LEAKAGE Q OF A ScAlN RESONATOR ON A QUARTER-WAVE SiO₂–Ta₂O₅ MIRROR

Result

A half-wave ScAlN film of acoustic impedance Zp stands on N mirror pairs and a substrate of impedance Zs. Each pair is a quarter-wave SiO₂ layer (low impedance, ZL) above a quarter-wave Ta₂O₅ layer (high impedance, ZH), so a low-impedance layer touches the film. At the centre frequency the film sees the real impedance

  Zb = Zs (ZL/ZH)^(2N).

For Zb ≪ Zp, and with only the energy in the film counted, the leakage Q is

  Q ≈ π Zp / (2 Zb).

Model and conventions

The waves are plane longitudinal waves along the thickness coordinate x, which points down from the top of the film. All layers are lossless, and the substrate is a half-space that returns no wave. The electrodes have zero thickness, and the top face is free of stress.

The electrical terminals are open. The electric displacement in the film then vanishes, and stress is proportional to strain through the piezoelectrically stiffened constant C. With density ρ, the film has sound speed c = √(C/ρ) and impedance Zp = ρc. Its thickness d is half a wavelength at the angular frequency ω₀ = πc/d.

Fields vary as exp(iωt), v is particle velocity, and T is stress, positive in tension. A wave travelling down has T = −Zv, so the impedance seen looking down is −T/v. The time-averaged power flowing down per unit area is −½ Re(T v*). Energies below are also time averages per unit area. The abbreviation r = ZL/ZH is used, with r < 1.

ROUTE 1: FIELD AMPLITUDES AND ENERGY BALANCE

Step 1. Fields across one mirror layer.
Newton's law and the elastic law in a layer of impedance Z and wavenumber k read

  dv/dx = i k T/Z,  dT/dx = i k Z v.

Integration over a phase thickness θ gives

  v(bottom) = v(top) cos θ + i [T(top)/Z] sin θ
  T(bottom) = T(top) cos θ + i Z v(top) sin θ.

For a quarter-wave layer θ = π/2, hence

  v(bottom) = i T(top)/Z,  T(bottom) = i Z v(top).

Step 2. Fields across the mirror.
Apply this first to the low layer and then to the high layer. One pair gives

  v → i (i ZL v)/ZH = −r v
  T → i ZH (i T/ZL) = −T/r.

Let v_b and T_b be the values at the bottom of the film. After N pairs the values at the substrate are

  v_s = (−r)^N v_b,  T_s = (−1/r)^N T_b.

The substrate carries a downward wave alone, so T_s = −Zs v_s. Therefore T_b = −Zs r^(2N) v_b, which gives Zb = −T_b/v_b = Zs r^(2N).

Step 3. Leaked power.
The power entering the substrate is

  P = ½ Zs |v_s|² = ½ Zs r^(2N) |v_b|² = ½ Zb |v_b|².

Step 4. Energy in the film.
As Zb/Zp → 0, the condition at the bottom of the film tends to T = 0. To leading order the film therefore vibrates with two free faces:

  v = v₀ cos(πx/d),  |T| = Zp |v₀| sin(πx/d).

Hence |v_b| = |v₀|. The kinetic energy density is ¼ρ|v|² and the elastic energy density is ¼|T|²/C. Since Zp²/C = ρ, their sum is ¼ρ|v₀|² at every depth, and

  U = ¼ ρ d |v₀|².

Step 5. Quality factor.
With Q = ω₀U/P,

  Q = (πc/d)(¼ρd|v₀|²)/(½Zb|v₀|²) = πρc/(2Zb) = π Zp/(2Zb).

ROUTE 2: REFLECTION COEFFICIENTS AND A COMPLEX FREQUENCY

Step 1. Reflection at a load.
In a medium of impedance Z, let the velocity amplitudes of the downward and upward waves at a plane be a and b. Then v = a + b and −T = Z(a − b). A load W below that plane requires Z(a − b)/(a + b) = W, so the velocity reflection coefficient is

  g = b/a = (Z − W)/(Z + W).

Step 2. Impedance at the top of a quarter-wave layer.
Moving the reference plane from the bottom to the top of the layer multiplies g by exp(−2iθ). This factor is −1 for θ = π/2. The impedance at the top is therefore

  Z (1 + g)/(1 − g) = Z · (2Z)/(2W) = Z²/W.

Step 3. The whole mirror.
Start from the substrate. The high layer turns Zs into ZH²/Zs, and the low layer above it turns this into ZL²Zs/ZH² = r²Zs. Each further pair multiplies the impedance by r² again. After N pairs, Zb = Zs r^(2N).

Step 4. Free vibration of the film.
Write v = A exp(−iωx/c) + B exp(iωx/c). The free top face requires A = B. At x = d, the ratio of the upward to the downward wave must equal

  Γ = (Zp − Zb)/(Zp + Zb),

so the condition for a source-free vibration is

  exp(2iωd/c) = Γ.

Zb is held at its centre-frequency value. Since 0 < Zb < Zp, Γ lies between 0 and 1. Put ω = ω′ + iω″. The phase and the modulus of the condition give, for the half-wave mode,

  ω′ = πc/d,  ω″ = (c/2d) ln(1/Γ).

Step 5. Quality factor.
The amplitude decays as exp(−ω″t) and the energy as exp(−2ω″t). With Q = ω′/(2ω″),

  Q = π / ln[(Zp + Zb)/(Zp − Zb)].

For small Zb/Zp the logarithm tends to 2Zb/Zp, and Q tends to π Zp/(2Zb).

WHAT EACH ROUTE ASSUMES

Both routes use the model stated at the start: plane waves, lossless layers, an absorbing half-space as substrate, massless electrodes and open terminals. Both take every mirror layer to be a quarter wave thick at ω₀.

Route 1 assumes that the load leaves the free-face mode shape unchanged to leading order in Zb/Zp. It leaves out the mirror energy by its choice of U, which covers the film alone.

Route 2 does not assume a mode shape. It requires Zb < Zp, and Zb ≪ Zp enters at the last step. It leaves out the mirror energy by holding Zb constant as the frequency becomes complex: a constant real impedance absorbs power and stores no energy.

THE ENERGY LEFT OUT

Let N grow, so that Zb → 0. The mirror field becomes a standing wave. In each layer, the energy is ¼Zτ|v_max|², where τ = π/(2ω₀) is the transit time and v_max is the largest velocity amplitude in that layer.

In the first low layer v_max = v₀, and its energy is ¼ZLτ|v₀|². In the high layer below it v_max = r v₀ in magnitude, and the energy is ¼ZHτr²|v₀|² = ¼ZLτr|v₀|². Each next layer thus holds r times the energy of the one above. The geometric sum is

  U_mirror = ¼ ZL τ |v₀|² / (1 − r).

The film energy is ¼Zp(π/ω₀)|v₀|², so

  U_mirror/U = ZL / [2 Zp (1 − r)].

When all stored energy is counted, the leading-order Q for many pairs is

  Q_total ≈ (π Zp/2Zb) {1 + ZL/[2Zp(1 − r)]}.

NUMBERS FOR A MODEL STACK

The four impedances are assumed parameters of a model stack, in kg/(m² s):

  film        Zp = 3.2 × 10⁷
  low layer   ZL = 1.3 × 10⁷
  high layer  ZH = 3.5 × 10⁷
  substrate   Zs = 2.0 × 10⁷

Below, Q₁ is π Zp/(2Zb), and Q₂ is the logarithmic form from Route 2 before its last limit. Zb is in kg/(m² s).

  N = 1:  Zb = 2.76 × 10⁶,  Q₁ = 18.22,  Q₂ = 18.17
  N = 2:  Zb = 3.81 × 10⁵,  Q₁ = 132.1,  Q₂ = 132.0
  N = 3:  Zb = 5.25 × 10⁴,  Q₁ = 957.2,  Q₂ = 957.2
  N = 4:  Zb = 7240,  Q₁ = 6938,  Q₂ = 6938

Each added pair multiplies Q₁ by (ZH/ZL)² = 7.25. The ratio U_mirror/U in the many-pair limit is 0.323. With this ratio, the leading-order Q_total for N = 4 is 9180.

ZH, the impedance of the high layer, is varied in the plot of Q₂ for one to four mirror pairs, with Zp = 3.2 × 10⁷, ZL = 1.3 × 10⁷ and Zs = 2.0 × 10⁷ kg/(m² s) held fixed. Q₂ rises with ZH for every N, and the curves spread apart on the logarithmic scale, so an added pair gains a larger factor when the impedance contrast is larger. The vertical line marks the model stack.

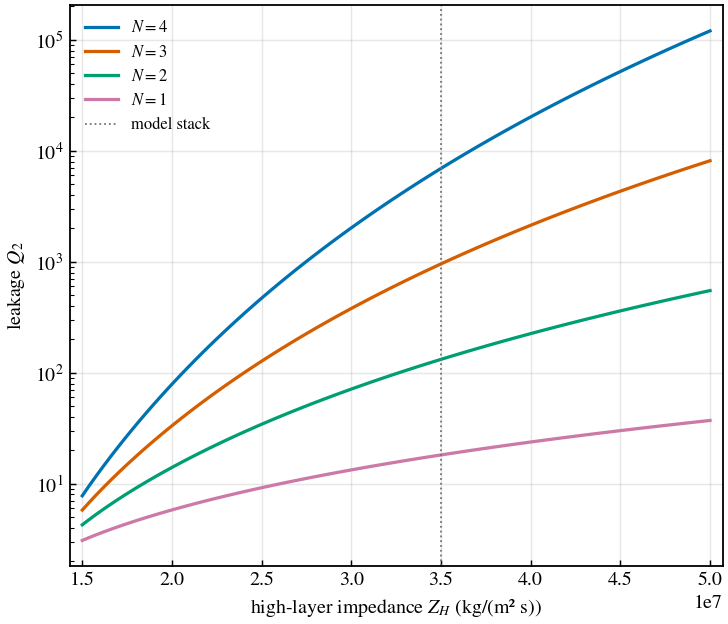

